# Where does the $4\pi/(k-1/a)$ in Krein's resolvent formula come from?

## Question

I want to describe a pair of deep impurities in silicon in the Lucovsky picture, that is, as one carrier in a parabolic band bound by attractions of zero range. For one centre I am told to take $H=-\nabla^2$ with the boundary condition $\psi\propto 1/r-1/a$ as $r\to0$. The resolvent $G=(H+k^2)^{-1}$ is then said to have the kernel

$$G(\mathbf r,\mathbf r')=G_0(\mathbf r,\mathbf r')+\frac{4\pi}{k-1/a}\,g(r)\,g(r'),\qquad g(r)=\frac{e^{-kr}}{4\pi r},$$

where $G_0$ is the free resolvent. Two centres a distance $R$ apart are supposed to have levels at $k-1/a=\pm e^{-kR}/R$.

When I expand the resolvent for a potential $-\lambda\,\delta(\mathbf r)$, the second-order term contains $g(0)=\infty$, and I get no further. Is there a minimal model, solvable by hand, in which everything is finite and these formulas come out? And what do the levels of the pair look like in numbers?

## Answer

Give each impurity one basis function. The resolvent then follows from a $1\times1$ matrix for one centre and a $2\times2$ matrix for a pair. The entries are finite and elementary, and they turn into Krein's coefficients when the width of the basis function goes to zero at fixed $a$.

### Premises and conventions

Take one carrier in a single isotropic, nondegenerate parabolic band of mass $m^*$, in three dimensions. The impurities are fixed and have no Coulomb tail and no spin-dependent term. Energies are measured from the band edge, and a level below the edge has the binding energy

$$B=-E=\frac{\hbar^2k^2}{2m^*},\qquad k>0. \tag{1}$$

Hamiltonians are divided by $\hbar^2/2m^*$, so that the band is $H_0=-\nabla^2$. With the sign convention $G=(H+k^2)^{-1}$, a real normalised bound state $\psi_b$ at $k=k_b$ contributes the pole term $\psi_b(\mathbf r)\psi_b(\mathbf r')/(k^2-k_b^2)$.

Fourier integrals carry the measure $d^3q/(2\pi)^3$. Two transform pairs are needed, of which the second follows from the first by differentiation with respect to $p^2$:

$$\frac{1}{q^2+p^2}\;\leftrightarrow\;\frac{e^{-pr}}{4\pi r},\qquad \frac{1}{(q^2+p^2)^2}\;\leftrightarrow\;\frac{e^{-pr}}{8\pi p}. \tag{2}$$

The first pair, at $p=k$, gives $G_0(\mathbf r,\mathbf r')=g(|\mathbf r-\mathbf r'|)$. For a centre at $\mathbf R_j$ I write $r_j=|\mathbf r-\mathbf R_j|$ and $g_j=g(r_j)$.

### The model

The band has to stay a continuum, because the resolvent of a finite matrix is a rational function of $k^2$ and $1/(k-1/a)$ is not. The part that can be made small is the impurity. The smallest nonzero perturbation has rank one, so put one such term on each centre:

$$H=H_0-\lambda\sum_j|v_j\rangle\langle v_j|,\qquad v_j=v(r_j),\qquad v(r)=\frac{\beta^2e^{-\beta r}}{4\pi r}. \tag{3}$$

The function $v$ is square integrable, has range $1/\beta$, and has the transform $\beta^2/(q^2+\beta^2)$. Its volume integral is 1, so it tends to a delta function as $\beta\to\infty$. In that limit (3) formally becomes the potential you tried.

### Eliminating the band

To solve $(H+k^2)\psi=f$, move the impurity terms to the right and apply $G_0$:

$$\psi=G_0f+\sum_j c_j\,\phi_j,\qquad \phi_j=G_0v_j,\qquad c_j=\lambda\langle v_j|\psi\rangle .$$

The scalar product of this equation with $v_i$ closes the system for the numbers $c_j$:

$$\sum_j\Gamma_{ij}\,c_j=\langle\phi_i|f\rangle,\qquad \Gamma_{ij}(k)=\frac{\delta_{ij}}{\lambda}-\langle v_i|G_0|v_j\rangle . \tag{4}$$

Wherever $\Gamma$ is invertible, substituting the solution back gives

$$G=G_0+\sum_{ij}|\phi_i\rangle\,(\Gamma^{-1})_{ij}\,\langle\phi_j| . \tag{5}$$

For $f=0$ a nonzero solution exists when $\det\Gamma(k)=0$, which is therefore the condition for a bound state. This is partitioning in the Brillouin–Wigner sense: the band has been eliminated in favour of a small matrix that depends on the energy being sought. No expansion in $\lambda$ has been made.

### One centre: a $1\times1$ problem

The transform of $\phi=G_0v$ is $\beta^2/[(q^2+\beta^2)(q^2+k^2)]$. Partial fractions and (2) give

$$\phi(r)=\frac{\beta^2}{\beta^2-k^2}\,\frac{e^{-kr}-e^{-\beta r}}{4\pi r}, \tag{6}$$

which is finite at the origin. Here and below, values at $k=\beta$ are defined by continuity. The one matrix element needed is an integral of exponentials:

$$I(k)=\langle v|G_0|v\rangle=\frac{\beta^4}{4\pi(\beta^2-k^2)}\left[\frac1{\beta+k}-\frac1{2\beta}\right]=\frac{\beta^3}{8\pi(\beta+k)^2}.$$

Your perturbation series is the expansion $1/\Gamma=\lambda+\lambda^2I+\lambda^3I^2+\dots$, and the trouble with it shows at large $\beta$:

$$I(k)=\frac{\beta}{8\pi}-\frac{k}{4\pi}+\frac{3k^2}{8\pi\beta}+O(\beta^{-2}).$$

The first term is your $g(0)=\infty$. It does not depend on $k$, so it can be absorbed in $1/\lambda$. The second term is finite and independent of $\beta$, and it supplies both the $k$ and the $4\pi$ of Krein's formula.

Accordingly, trade $\lambda$ for a nonzero length $a$ defined by

$$\frac1\lambda=\frac{\beta}{8\pi}-\frac{1}{4\pi a}. \tag{7}$$

I take $\lambda>0$, which for positive $a$ means $\beta a>2$. Then

$$4\pi\,\Gamma=D(k)-\frac1a,\qquad D(k)=\frac{\beta k\,(2\beta+k)}{2(\beta+k)^2},$$

and the resolvent of the model is

$$G(\mathbf r,\mathbf r')=G_0(\mathbf r,\mathbf r')+\frac{4\pi}{D(k)-1/a}\,\phi(r)\,\phi(r'). \tag{8}$$

To see what $a$ means, consider the function

$$\psi_0(r)=1-a\,\frac{1-e^{-\beta r}}{r}.$$

It obeys $-\nabla^2\psi_0=-4\pi a\,v$ and $\langle v|\psi_0\rangle=1-\beta a/2$. By (7), $\lambda\langle v|\psi_0\rangle=-4\pi a$, so $H\psi_0=0$. For $r\gg1/\beta$ this zero-energy solution is proportional to $1/r-1/a$. Thus $a$ is the scattering length at every $\beta$, and your boundary condition is the form of $\psi_0$ outside the core.

As $k$ runs from 0 to $\infty$, $D(k)$ rises monotonically from 0 to $\beta/2$. Hence there is no bound state for $a<0$ and there is one for $a>0$. Solving $D=1/a$ locates it at

$$k_1=\beta\left[\left(1-\frac{2}{\beta a}\right)^{-1/2}-1\right]=\frac1a+\frac{3}{2\beta a^2}+O(\beta^{-2}). \tag{9}$$

### Two centres: a $2\times2$ problem

For two identical centres at distance $R$, the new element is $\langle v_1|G_0|v_2\rangle$. It is the inverse transform, evaluated at $R$, of $\beta^4/[(q^2+\beta^2)^2(q^2+k^2)]$. The partial fractions are

$$\frac{1}{(q^2+\beta^2)^2(q^2+k^2)}=\frac{1}{(\beta^2-k^2)^2}\left[\frac1{q^2+k^2}-\frac1{q^2+\beta^2}\right]-\frac{1}{(\beta^2-k^2)(q^2+\beta^2)^2}.$$

With both pairs in (2), the quantity $F=4\pi\langle v_1|G_0|v_2\rangle$ is

$$F(k)=\frac{\beta^4}{(\beta^2-k^2)^2}\,\frac{e^{-kR}-e^{-\beta R}}{R}-\frac{\beta^3e^{-\beta R}}{2(\beta^2-k^2)},$$

and the whole problem is contained in

$$4\pi\,\Gamma=\begin{pmatrix}D-1/a&-F\\-F&D-1/a\end{pmatrix}. \tag{10}$$

The eigenvectors are $(1,\pm1)/\sqrt2$ for every $k$. The upper sign belongs to the state that is even under exchange of the centres, and the lower sign to the odd one. Inverting in this basis turns (5) into

$$G=G_0+\sum_\pm\frac{2\pi}{D-1/a\mp F}\,|\phi_1\pm\phi_2\rangle\langle\phi_1\pm\phi_2| , \tag{11}$$

so the levels obey

$$D(k)-\frac1a=\pm F(k). \tag{12}$$

For any nonzero $w$, the expectation value $\langle w|(H_0+k^2)^{-1}|w\rangle$ decreases strictly with $k$. Both eigenvalues of $\Gamma$ therefore increase strictly with $k$, and the pair has at most one level of each parity.

### The limit of zero range

Now let $\beta\to\infty$ at fixed $a$, $k$ and $R$. The matrix entries behave as

$$D=k-\frac{3k^2}{2\beta}+O(\beta^{-2}),\qquad F=\frac{e^{-kR}}{R}+O(\beta^{-2}). \tag{13}$$

The functions converge as well. The transform of $\phi-g$ is $-q^2/[(q^2+\beta^2)(q^2+k^2)]$, whose modulus is less than $1/(q^2+\beta^2)$. Parseval's theorem and the second pair in (2), at $r=0$, give

$$\|\phi-g\|^2<\frac{1}{8\pi\beta}.$$

The correction to $G_0$ is built from finitely many such functions and coefficients. It therefore converges in operator norm at every $k>0$ that is not a pole of the limit. Equation (8) becomes

$$G(\mathbf r,\mathbf r')=G_0(\mathbf r,\mathbf r')+\frac{4\pi}{k-1/a}\,g(r)\,g(r'), \tag{14}$$

and (12) becomes

$$k-\frac1a=\pm\frac{e^{-kR}}{R}. \tag{15}$$

These are the two formulas you quote. By (7), the coupling goes to zero along the way, as $\lambda\simeq8\pi/\beta$. If you hold $\lambda$ fixed instead, then $\Gamma=1/\lambda-I\to-\infty$ and $G\to G_0$ at each $k$. So the delta potential of fixed strength, summed to all orders with this cutoff, leaves the free resolvent unchanged.

### Comparison with the general statement

The general point interaction is defined without any basis function. Take $N$ distinct centres, let $H$ act as $-\nabla^2$ away from them, and require

$$\psi=C_i\left(\frac1{r_i}-\frac1{a_i}\right)+o(1)\qquad\text{as }r_i\to0,$$

with constants $C_i$ that depend on $\psi$. For a source point $\mathbf r'$ away from the centres, write the kernel as $G_0(\mathbf r,\mathbf r')+\sum_jc_j\,g_j(\mathbf r)$. This solves the differential equation and decays at infinity. Near centre $i$ it equals

$$\frac{c_i}{4\pi r_i}+\left[g_i(\mathbf r')-\frac{k\,c_i}{4\pi}+\sum_{j\ne i}c_j\,g(R_{ij})\right]+o(1),$$

where $R_{ij}=|\mathbf R_i-\mathbf R_j|$. The boundary condition demands that the bracket be $-c_i/(4\pi a_i)$. Solving these $N$ linear equations gives Krein's formula:

$$G(\mathbf r,\mathbf r')=G_0(\mathbf r,\mathbf r')+\sum_{ij}g_i(\mathbf r)\,(\Gamma^{-1})_{ij}\,g_j(\mathbf r'), \tag{16}$$

$$4\pi\,\Gamma_{ii}=k-\frac1{a_i},\qquad 4\pi\,\Gamma_{ij}=-\frac{e^{-kR_{ij}}}{R_{ij}}\quad(i\ne j).$$

For $N=1$ this is (14). For $N=2$ and equal scattering lengths, the matrix is the limit of (10), entry by entry. Each entry of the general matrix involves one centre or two, so the model with two basis functions already contains both kinds of entry. The $k$ on the diagonal is the finite part of $g$ at its own centre, since $4\pi g=1/r-k+O(r)$. The boundary condition takes care of the $1/r$, just as (7) took care of the $\beta/8\pi$.

### Levels and wave functions at zero range

**One centre.** For $a>0$, (14) has a pole at $k=1/a$, with binding energy $B_0=\hbar^2/(2m^*a^2)$. Near the pole the coefficient is $(8\pi/a)/(k^2-1/a^2)$, and the residue gives the normalised Lucovsky wave function

$$\psi_b(r)=\sqrt{\frac{8\pi}{a}}\;\frac{e^{-r/a}}{4\pi r}=\frac{e^{-r/a}}{\sqrt{2\pi a}\;r}.$$

One binding energy and the band mass thus fix $a$, and with it the whole resolvent.

**Two centres.** Write (15) as $k\mp e^{-kR}/R=1/a$. The left side has the derivative $1\pm e^{-kR}$, which is positive for $k>0$, and it rises without bound from the value $\mp1/R$ at $k=0$. For $a>0$ it follows that the even level exists at every distance, and that the odd level exists if and only if $R>a$. For $a<0$ there is no odd level, but an even level exists when $R<|a|$, although neither centre binds alone.

Take $a>0$ from here on, and set $\rho=R/a$ and $x=(k-1/a)R$. Equation (15) becomes $xe^x=\pm e^{-\rho}$, which is solved by the Lambert function $W$, the inverse of $xe^x$:

$$k_\pm=\frac1a+\frac{W(\pm e^{-\rho})}{R},\qquad B_\pm=B_0\left[1+\frac{W(\pm e^{-\rho})}{\rho}\right]^2. \tag{17}$$

The principal branch, $W\ge-1$, is the right one, because it gives $k_-R=\rho+W>0$ for $\rho>1$. At $\rho=1$ we have $W(-1/e)=-1$, and the odd level reaches the band edge.

The residues of (11) at zero range give the states

$$\psi_\pm=\sqrt{\frac{4\pi k_\pm}{1\pm e^{-k_\pm R}}}\;(g_1\pm g_2),$$

with $g$ taken at $k=k_\pm$. The factor $1\pm e^{-kR}$ enters here as the derivative of the denominator. Direct normalisation produces the same factor, since (2) gives $\langle g_1|g_1\rangle=1/(8\pi k)$ and $\langle g_1|g_2\rangle=e^{-kR}/(8\pi k)$. The energy dependence of $\Gamma$ therefore accounts for the overlap of the two orbitals.

**Distant centres.** Inserting $W(z)=z-z^2+O(z^3)$ in (17) gives

$$\frac{B_\pm}{B_0}=1\pm\frac{2e^{-\rho}}{\rho}-\frac{2\rho-1}{\rho^2}\,e^{-2\rho}+O(e^{-3\rho}). \tag{18}$$

The first two terms are the binding energies $B_0\pm t$ of a two-level Hamiltonian with constant entries: $-B_0$ on the diagonal and $-t$ off it, where $t=2B_0e^{-\rho}/\rho$. The third term is common to both levels and, for $\rho>1$, moves the centre of the doublet towards the band edge.

### Numbers for a model deep pair in silicon

Let the band be a model conduction band with an assumed mass $m^*$ of 0.3 electron masses. Let an isolated zero-range centre have an assumed binding energy $B_0$ of 300 meV. The numbers below belong to this model. Equation (1) gives a scattering length $a$ of 0.651 nm.

The first table compares the model with two basis functions against Krein's formula, at fixed $a$ and at $R=2a$, which is 1.30 nm. The single-centre level comes from (9), the pair levels are the roots of (12), and the last row comes from (17). The last column compares the resolvents themselves. It is the correction term of (8) divided by that of (14), at $k=2/a$ and $r=r'=a$.

| $\beta a$ | One centre (meV) | $B_+$ (meV) | $B_-$ (meV) | Ratio of corrections |
|---|---|---|---|---|
| 10 | 418.0 | 462.1 | 364.4 | 2.055 |
| 100 | 309.2 | 346.9 | 262.9 | 1.063 |
| 1000 | 300.9 | 338.0 | 255.1 | 1.006 |
| $\infty$ | 300.0 | 337.1 | 254.3 | 1 |

The rate of approach follows from (13). Linearising (12) about the zero-range root gives $(1\pm e^{-k_\pm R})\,\delta k=3k_\pm^2/(2\beta)$, so to first order in $1/\beta$

$$\delta B_\pm=\frac{3k_\pm B_\pm}{\beta\,(1\pm e^{-k_\pm R})}.$$

For $\beta a$ = 1000 this predicts shifts of 0.957 meV for the even level and 0.835 meV for the odd level. The roots of (12) lie 0.959 meV and 0.837 meV deeper than the zero-range levels.

The second table follows the zero-range levels (17) with distance and sets the constant two-level Hamiltonian beside them.

| $R/a$ | $R$ (nm) | $B_+$ (meV) | $B_0+t$ (meV) | $B_-$ (meV) | $B_0-t$ (meV) |
|---|---|---|---|---|---|
| 1 | 0.651 | 490.3 | 520.7 | at the edge | 79.3 |
| 3/2 | 0.976 | 378.7 | 389.3 | 191.5 | 210.7 |
| 2 | 1.30 | 337.1 | 340.6 | 254.3 | 259.4 |
| 3 | 1.95 | 309.6 | 310.0 | 289.6 | 290.0 |
| 5 | 3.25 | 300.8 | 300.8 | 299.2 | 299.2 |

At large distance the two descriptions merge, as (18) requires. At $R=a$ the constant matrix still binds the odd state by $B_0(1-2/e)$, whereas the energy-dependent matrix has brought it to the band edge.

How close can the centres come before the constant two-level Hamiltonian fails? The plot shows the zero-range levels $B_\pm$ of (17) and the approximation $B_0\pm t$ against $R/a$, for $B_0$ = 300 meV and $a$ = 0.651 nm. The two descriptions are hard to tell apart beyond $R\approx3a$, but at shorter distances the constant matrix binds both states too strongly, the odd one more so than the even one.

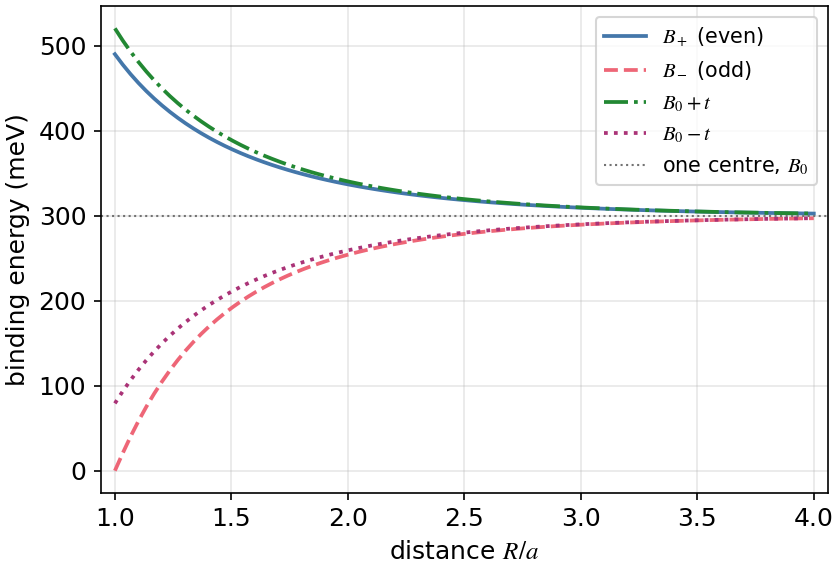

The even level deepens as the centres approach, because $e^{-kR}/R$ grows. As $R\to0$, (17) gives $k_+R\to W(1)$, so $B_+$ grows as $1/R^2$. To read it as a level in the gap of silicon we need $B_+<E_g$, where $E_g$ is 1.12 eV at 300 K (compiled value, Wing 2021). Put $k_g=\sqrt{E_g/B_0}\,/a$ in (15) and solve for the distance:

$$R_g=\frac1{k_g}\,W\!\left(\frac{k_g}{k_g-1/a}\right).$$

This gives an $R_g$ of 0.293 nm, which is less than $a$. The model pair therefore has one level in the gap, the even one, for distances between 0.293 nm and 0.651 nm, and it has both levels in the gap at larger distances.